# Reversible adiabatic compression: the constant-slope assumption

## Statement

For a fixed amount of a single-phase material under hydrostatic pressure $P$,

$$T\,dS=C_P\,dT-TV\alpha\,dP=C_V\,dT+\frac{T\alpha}{\kappa}\,dV .$$

A reversible adiabatic change of pressure therefore follows the slope

$$\left(\frac{\partial T}{\partial P}\right)_S=\theta,\qquad \theta(T,P)=\frac{TV\alpha}{C_P},$$

and a reversible isothermal change exchanges the heat $Q=-T\int V\alpha\,dP$.

The familiar estimate $\Delta T=\theta_0P$ for a load raised from $0$ to $P$ needs one more assumption: **$\theta$ keeps its initial value $\theta_0$ along the whole path.** When this assumption is dropped, the first correction is

$$\Delta T=\theta_0P\,(1+\varepsilon)+o(P^2),$$

$$\varepsilon=\frac P2\left[\theta_0\left(\frac1{T_0}+2\alpha+2\lambda_\alpha-\lambda_C\right)-\kappa\left(1+\frac{\lambda_\kappa}{\alpha}\right)\right],$$

with all coefficients taken at the initial state $(T_0,0)$.

## Conventions and premises

$V$, $S$, $C_P$ and $C_V$ belong to the whole block. The coefficients are

$$\alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_P,\qquad \kappa=-\frac1V\left(\frac{\partial V}{\partial P}\right)_T,$$

$$\lambda_\alpha=\left(\frac{\partial\ln\alpha}{\partial T}\right)_P,\quad \lambda_\kappa=\left(\frac{\partial\ln\kappa}{\partial T}\right)_P,\quad \lambda_C=\left(\frac{\partial\ln C_P}{\partial T}\right)_P .$$

$Q$ is counted positive when the block receives heat. The block does pressure–volume work alone, passes through equilibrium states, and has positive $\alpha$, $\kappa$ and $C_P$. The slope $\theta$ is continuously differentiable near the initial state.

## Size for a metal block at 100 MPa

Take a block of a model wiring metal with volume 1 cm³ at 300 K, loaded hydrostatically from zero pressure to 100 MPa. Its material parameters at the initial state are assumed:

| Parameter | Assumed value |
|---|---|
| $\alpha$ | 5 × 10⁻⁵ K⁻¹ |
| $\kappa$ | 0.007 GPa⁻¹ |
| $C_P$ of the block | 3.5 J/K |
| $\lambda_\alpha$ | 3 × 10⁻⁴ K⁻¹ |
| $\lambda_\kappa$ | 3 × 10⁻⁴ K⁻¹ |
| $\lambda_C$ | 2 × 10⁻⁴ K⁻¹ |

The initial slope is 4.29 K/GPa, and the constant-slope estimate of the heating is 0.429 K. The correction has five parts:

| What changes along the path | Contribution to $\varepsilon$ | Value in percent |
|---|---|---|
| factor $T$, through heating | $\theta_0P/(2T_0)$ | 0.0714 |
| $V\alpha$, through heating | $\theta_0P(\alpha+\lambda_\alpha)/2$ | 0.00750 |
| $C_P$, through pressure | $\theta_0P(\alpha+\lambda_\alpha)/2$ | 0.00750 |
| $C_P$, through heating | $-\theta_0P\lambda_C/2$ | −0.00429 |
| $V\alpha$, through pressure | $-\kappa P(1+\lambda_\kappa/\alpha)/2$ | −0.245 |
| **sum** | $\varepsilon$ | −0.163 |

The temperature rise changes by −6.98 × 10⁻⁴ K. The constant-slope estimate is thus slightly too high for this model block, and the pressure dependence of $V\alpha$ is the largest of the five parts.

## Proof

### 1. The two TdS equations

With $T$ and $P$ as variables,

$$T\,dS=T\left(\frac{\partial S}{\partial T}\right)_PdT+T\left(\frac{\partial S}{\partial P}\right)_TdP .$$

The first coefficient is $C_P$ by definition. The Gibbs energy obeys $dG=-S\,dT+V\,dP$, so equality of its mixed second derivatives gives

$$\left(\frac{\partial S}{\partial P}\right)_T=-\left(\frac{\partial V}{\partial T}\right)_P=-V\alpha ,$$

which yields the first TdS equation.

With $T$ and $V$ as variables, the coefficient of $dT$ is $C_V$. The Helmholtz energy obeys $dF=-S\,dT-P\,dV$, hence

$$\left(\frac{\partial S}{\partial V}\right)_T=\left(\frac{\partial P}{\partial T}\right)_V=-\frac{(\partial V/\partial T)_P}{(\partial V/\partial P)_T}=\frac{\alpha}{\kappa},$$

which yields the second. Setting $dP=0$ in both equations, where $dV=V\alpha\,dT$, gives $C_P-C_V=TV\alpha^2/\kappa$.

### 2. Where the assumption enters

A reversible adiabatic change has $dS=0$. The first TdS equation then becomes the differential equation

$$\frac{dT}{dP}=\theta(T,P),\qquad T(0)=T_0 .$$

Up to this point no coefficient has been held constant. The assumption enters in the integration: replacing $\theta(T,P)$ by $\theta_0=\theta(T_0,0)$ gives $\Delta T=\theta_0P$. It holds the combination $TV\alpha/C_P$ at its initial value.

### 3. The second derivative along the isentrope

Without the replacement, the chain rule gives

$$\frac{d^2T}{dP^2}=\left(\frac{\partial\theta}{\partial P}\right)_T+\theta\left(\frac{\partial\theta}{\partial T}\right)_P .$$

The temperature derivative follows from the logarithm $\ln\theta=\ln T+\ln V+\ln\alpha-\ln C_P$:

$$\left(\frac{\partial\ln\theta}{\partial T}\right)_P=\frac1T+\alpha+\lambda_\alpha-\lambda_C .$$

The pressure derivative needs two further relations. First, $V\alpha=(\partial V/\partial T)_P$ and $V\kappa=-(\partial V/\partial P)_T$, so exchanging the order of differentiation gives

$$\left(\frac{\partial(V\alpha)}{\partial P}\right)_T=-\left(\frac{\partial(V\kappa)}{\partial T}\right)_P=-V\kappa(\alpha+\lambda_\kappa).$$

Division by $V\alpha$ leaves $-\kappa(1+\lambda_\kappa/\alpha)$.

Second, $C_P=T(\partial S/\partial T)_P$ and the relation $(\partial S/\partial P)_T=-V\alpha$ give

$$\left(\frac{\partial C_P}{\partial P}\right)_T=-T\left(\frac{\partial(V\alpha)}{\partial T}\right)_P=-TV\alpha(\alpha+\lambda_\alpha).$$

Division by $C_P$ leaves $-\theta(\alpha+\lambda_\alpha)$. Since $C_P$ stands in the denominator of $\theta$, this term enters with reversed sign:

$$\left(\frac{\partial\ln\theta}{\partial P}\right)_T=-\kappa\left(1+\frac{\lambda_\kappa}{\alpha}\right)+\theta(\alpha+\lambda_\alpha).$$

Adding the two parts,

$$\frac{d^2T}{dP^2}=\theta\left[\theta\left(\frac1T+2\alpha+2\lambda_\alpha-\lambda_C\right)-\kappa\left(1+\frac{\lambda_\kappa}{\alpha}\right)\right].$$

Taylor's theorem, $\Delta T=\theta_0P+\tfrac12(d^2T/dP^2)_0P^2+o(P^2)$, completes the proof of the stated correction.

### 4. Why a partial repair can mislead

Suppose that $T$ is allowed to vary in $\theta$ while $V\alpha/C_P$ stays fixed. Then $d\ln T/dP=\theta_0/T_0$ is constant, and integration gives

$$\Delta T=T_0\left(e^{\theta_0P/T_0}-1\right)=\theta_0P\left(1+\frac{\theta_0P}{2T_0}+\dots\right).$$

This retains the first row of the table of contributions and omits the other four. For the model block that row is positive while the sum is negative, so the exponential formula moves the estimate in the wrong direction.

A consistent repair evaluates the slope at half load:

$$\Delta T=P\,\theta\!\left(T_0+\tfrac12\theta_0P,\ \tfrac12P\right)+o(P^2).$$

Its expansion is $\theta_0P+\tfrac12P^2(\partial\theta/\partial P+\theta\,\partial\theta/\partial T)_0$, which contains the full second-order term.

### 5. Constant $V\alpha$ in the isothermal heat

At constant $T_0$ the first TdS equation gives $Q=-T_0\int_0^P V\alpha\,dP'$. Holding $V\alpha$ constant gives $Q=-T_0V_0\alpha P$, where $V_0$ is the initial volume. The pressure derivative of $V\alpha$ found in step 3 supplies the first correction:

$$Q=-T_0V_0\alpha P\left[1-\frac{\kappa P}{2}\left(1+\frac{\lambda_\kappa}{\alpha}\right)\right]+o(P^2).$$

Its relative size is the last contribution in the table, because neither $T$ nor $C_P$ takes part. For the model block the constant-coefficient heat is −1.50 J, and the corrected heat is −1.496 J. The negative sign means that the block releases heat.

## Check with a complete equation of state

A model with explicit volume and entropy allows the isentrope to be found without expanding in $P$. Let $\tau=T-T_0$, and choose

$$V=V_0\left[1+\alpha\tau+\tfrac12\alpha(\alpha+\lambda_\alpha)\tau^2-\kappa P-\kappa(\alpha+\lambda_\kappa)\tau P\right],$$

$$\begin{aligned}S={}&C_0\left[(1-\lambda_CT_0)\ln\frac{T}{T_0}+\lambda_C\tau\right]\\&-V_0\left[\alpha P+\alpha(\alpha+\lambda_\alpha)\tau P-\tfrac12\kappa(\alpha+\lambda_\kappa)P^2\right].\end{aligned}$$

Here the coefficients are constants equal to the initial values, $C_0$ is the initial $C_P$, and the entropy is counted from the initial state. These functions satisfy $(\partial S/\partial P)_T=-(\partial V/\partial T)_P$, and at zero pressure they give $C_P=C_0(1+\lambda_C\tau)$. They therefore reproduce all six assumed parameters at the initial state.

The final temperature on the isentrope solves $S(T,P)=0$. For the load of 100 MPa the results are:

| Method | $\Delta T$ in K |
|---|---|
| constant slope, $\theta_0P$ | 0.428571 |
| with first correction, $\theta_0P(1+\varepsilon)$ | 0.427873 |
| numerical root of $S(T,P)=0$ | 0.427872 |

In this model, the difference between the last two rows is less than one hundredth of the first correction.

$P$, the final load, is varied in the plot of the relative deviation of $\Delta T$ from the constant-slope estimate $\theta_0P$, with the initial temperature fixed at 300 K and the material parameters of the model block unchanged. The numerical root and the first correction nearly coincide and fall further below zero as the load grows, while the exponential formula, which lets only the factor $T$ vary, rises above zero.

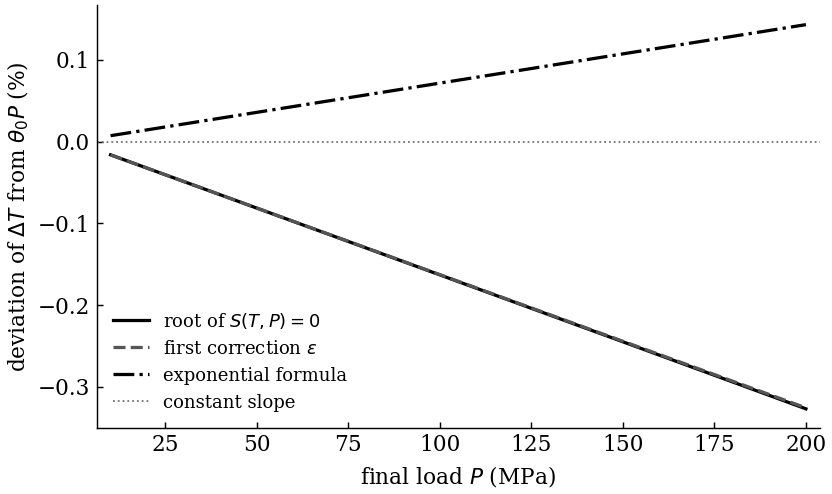

